Capillary levelling rate of a resist surface ripple

A liquid film of mean thickness h carries a surface ripple of wavelength L, left for instance by dispense marks in a thick polyimide coat. Surface tension γ flattens it and viscosity η sets the pace. For a small ripple with L ≫ h the amplitude decays as exp(−Γt) with

    Γ = 16π⁴γh³/(3ηL⁴).

This page obtains the rate from a model with one ripple amplitude and two velocity amplitudes. It then compares the rate with the solution for arbitrary L/h and puts in numbers for millimetre-scale marks.

Premises and conventions

The film is an incompressible Newtonian liquid on a flat, horizontal, rigid wafer. It does not slip at the wafer, z = 0. The gas above exerts a constant pressure and no shear. Inertia is left out, and γ, η and h stay constant in time and along the film, so there is no solvent loss and no surface-tension gradient. Gravity is left out at first and added further down.

The surface lies at

    z = h + A(t) cos kx,  k = 2π/L,

with A ≪ h and kA ≪ 1, so that terms of first order in A are kept. Γ is the decay rate of the amplitude A; the surface energy, which goes as A², decays at 2Γ. Pressure p is measured from that of the gas. The horizontal velocity is u and the vertical velocity is w.

The model: one ripple, two velocity functions

Let L ≫ h, that is kh ≪ 1. Incompressibility makes w smaller than u by a factor of order kh. The pressure difference across the film and the viscous normal stress are then both of order ηku. The pressure that drives u along the film is of order ηu/(kh²). The ratio is of order (kh)², so to leading order p does not depend on z.

Step 1: pressure. The surface curvature gives

    p = −γ ∂²(A cos kx)/∂x² = γk²A cos kx.

The pressure is raised under crests and lowered under troughs.

Step 2: velocity. The horizontal force balance is η ∂²u/∂z² = ∂p/∂x. Its right-hand side does not depend on z, so u is quadratic in z. With no slip at z = 0 it has two terms:

    u = (b₁z + b₂z²) sin kx.

The force balance and the absence of shear at z = h give two equations:

    2ηb₂ = −γk³A
    b₁ + 2hb₂ = 0.

Their solution is

    b₁ = γk³Ah/η,  b₂ = −γk³A/(2η).

Step 3: flux. Integration over the thickness gives the volume flux per unit width:

    ∫₀ʰ u dz = (b₁h²/2 + b₂h³/3) sin kx = [γk³h³A/(3η)] sin kx.

It is positive just to the right of the crest at x = 0, so liquid leaves the crest.

Step 4: volume balance. The surface falls where the flux diverges:

    (dA/dt) cos kx = −∂(flux)/∂x = −[γk⁴h³/(3η)] A cos kx.

The factor cos kx cancels. One mode therefore closes on itself, and

    A(t) = A(0) exp(−Γt),  Γ = γh³k⁴/(3η) = 16π⁴γh³/(3ηL⁴).

Within the leading-order equations this is the complete solution for a small cosine ripple, with no further modes to add.

Check by energy

The ripple lengthens the surface. Averaged over one wavelength, its excess surface energy per unit area is

    γ⟨(∂(A cos kx)/∂x)²⟩/2 = γk²A²/4.

The velocity gradient is ∂u/∂z = (γk³A/η)(h − z) sin kx. The mean viscous dissipation per unit area is therefore

    (η/2)(γk³A/η)² ∫₀ʰ (h − z)² dz = γ²k⁶h³A²/(6η).

The surface energy is lost at the rate 2Γ · γk²A²/4. Setting this equal to the dissipation returns Γ = γk⁴h³/(3η), including the factor 3.

Comparison with arbitrary L/h

Now drop the condition L ≫ h and keep the other premises. Write

    w = W(z) cos kx,  u = −(W′/k) sin kx,

which satisfies incompressibility. A prime on W means d/dz. The horizontal force balance gives the pressure amplitude

    P = η(W‴/k² − W′).

Putting this into the vertical balance P′ = η(W″ − k²W) gives

    W⁗ − 2k²W″ + k⁴W = 0.

With s = kz, the solutions that have W = W′ = 0 at the wafer are

    W = B f₁(s) + C f₂(s),
    f₁ = s cosh s − sinh s,  f₂ = s sinh s.

Again two velocity amplitudes remain. Let q = kh = 2πh/L. At the surface the shear stress vanishes, W″ + k²W = 0, and the normal stress balances the curvature pressure, P − 2ηW′ = γk²A. Inserting f₁ and f₂ at s = q gives

    B q cosh q + C (cosh q + q sinh q) = 0
    2ηk [B (cosh q − q sinh q) − C q cosh q] = γk²A.

The first equation is met by B = b(cosh q + q sinh q) and C = −b q cosh q. The bracket in the second then becomes b(cosh²q + q²), which fixes

    b = γkA/[2η(cosh²q + q²)].

The surface moves with the liquid, so dA/dt = W(h) = −b(sinh q cosh q − q). The decay rate for arbitrary L/h is

    Γ_S = (γk/2η) (sinh q cosh q − q)/(cosh²q + q²).

Divide it by the long-wave rate:

    R(q) = Γ_S/Γ = 3(sinh q cosh q − q)/[2q³(cosh²q + q²)].

For small q, sinh q cosh q − q = 2q³/3 + 2q⁵/15 + …, and cosh²q + q² = 1 + 2q² + …. Hence

    R = 1 − 9q²/5 + …

and R → 1 as h/L → 0. This is the precise meaning of the condition L ≫ h: the simple model gives the leading term, and the relative correction is of second order in h/L.

Two values show the scale of the correction. The ratio R is 1 % below one at L/h = 83.9. At L/h = 5 it is R = 0.264, so the long-wave formula overstates the rate by a factor 3.79. In the opposite limit, L ≪ h, the hyperbolic terms dominate and Γ_S → γk/(2η), which no longer contains the thickness.

The rate Γ_S joins the steep long-wave line at large L/h and bends over to the flatter line γk/(2η) at small L/h; the two limiting lines cross at L/h = 5.49. The plot shows the three rates without gravity, in units of γ/(ηh), against L/h at fixed h, γ and η.

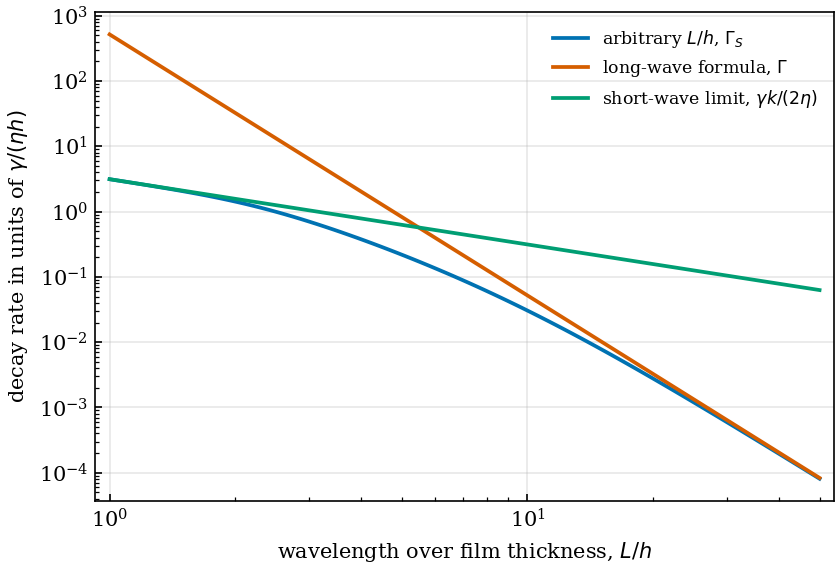

Adding gravity

On a horizontal wafer with the liquid on top, the weight of a crest also drives levelling. Let ρ be the density and g the acceleration of gravity, and measure p from the hydrostatic pressure of the flat film. The driving pressure amplitude changes from γk²A to (γk² + ρg)A in both calculations. Both rates are therefore multiplied by

    1 + G,  G = ρg/(γk²) = ρgL²/(4π²γ).

G grows as L² and equals one at L = 2π√(γ/(ρg)). The formula at the top of the page is the capillary part of the rate.

Numbers for millimetre-scale marks

The values below belong to a model film and are not data for a particular polyimide. The thickness is h = 20 µm. The assumed liquid parameters are γ = 0.035 N/m, η = 5 Pa s and ρ = 1100 kg/m³, with g = 9.81 m/s². The last column is the rate with both corrections, Γ_S(1 + G).

    L (mm) | L/h | Γ (1/s) | R | 1 + G | Γ_S(1 + G) (1/s)
    1 | 50 | 0.0291 | 0.9724 | 1.008 | 0.0285
    2 | 100 | 0.00182 | 0.9929 | 1.031 | 0.00186
    4 | 200 | 1.14 × 10⁻⁴ | 0.9982 | 1.125 | 1.28 × 10⁻⁴

From each row to the next L doubles and Γ falls by a factor 16. The two corrections have opposite signs. For the shortest ripple in the table the finite thickness outweighs gravity, and the corrected rate lies below Γ. For the other two gravity outweighs the finite thickness, and the corrected rate lies above Γ.

Take the ripple with L = 2 mm and a starting amplitude of 1 µm, which is 5 % of the film thickness. The time to reach an amplitude A₁ is

    t = ln(A(0)/A₁)/Γ.

For A₁ = 0.1 µm the capillary formula gives 1270 s. The rate with both corrections gives 1240 s.

What a fixed waiting time removes

Setting Γt = 1 gives the wavelength whose amplitude falls to 1/e of its starting value in a time t:

    L* = [16π⁴γh³t/(3η)]^(1/4).

For the model film and t = 300 s, the capillary formula gives L* = 1.72 mm. Ripples shorter than L* that still satisfy L ≫ h shrink by more than this factor, and longer ones by less. The fourth root makes waiting a weak lever: doubling L* takes 16 times the time. At fixed L, doubling the film thickness makes levelling 8 times faster, and doubling the viscosity halves the rate.

Marks that are not cosines

The equations are linear in the ripple height, so a periodic mark can be split into harmonics with wavelengths L/n. Each harmonic decays on its own. As long as L/n ≫ h, its capillary rate is n⁴Γ.

After the time 1/Γ the fundamental retains a fraction 0.368 of its amplitude, while the second harmonic retains 1.13 × 10⁻⁷. A mark with sharp features therefore turns into a smooth ripple at its longest wavelength, and that ripple sets the waiting time.

Summary for use

1. Compute q = 2πh/L. If 9q²/5 is small compared with one, use Γ = 16π⁴γh³/(3ηL⁴).
2. Compute G = ρgL²/(4π²γ). If it is not small at the accuracy required, multiply the rate by 1 + G.
3. If q is not small, replace Γ by Γ_S.
4. Insert the longest wavelength present in the mark, because it decays most slowly.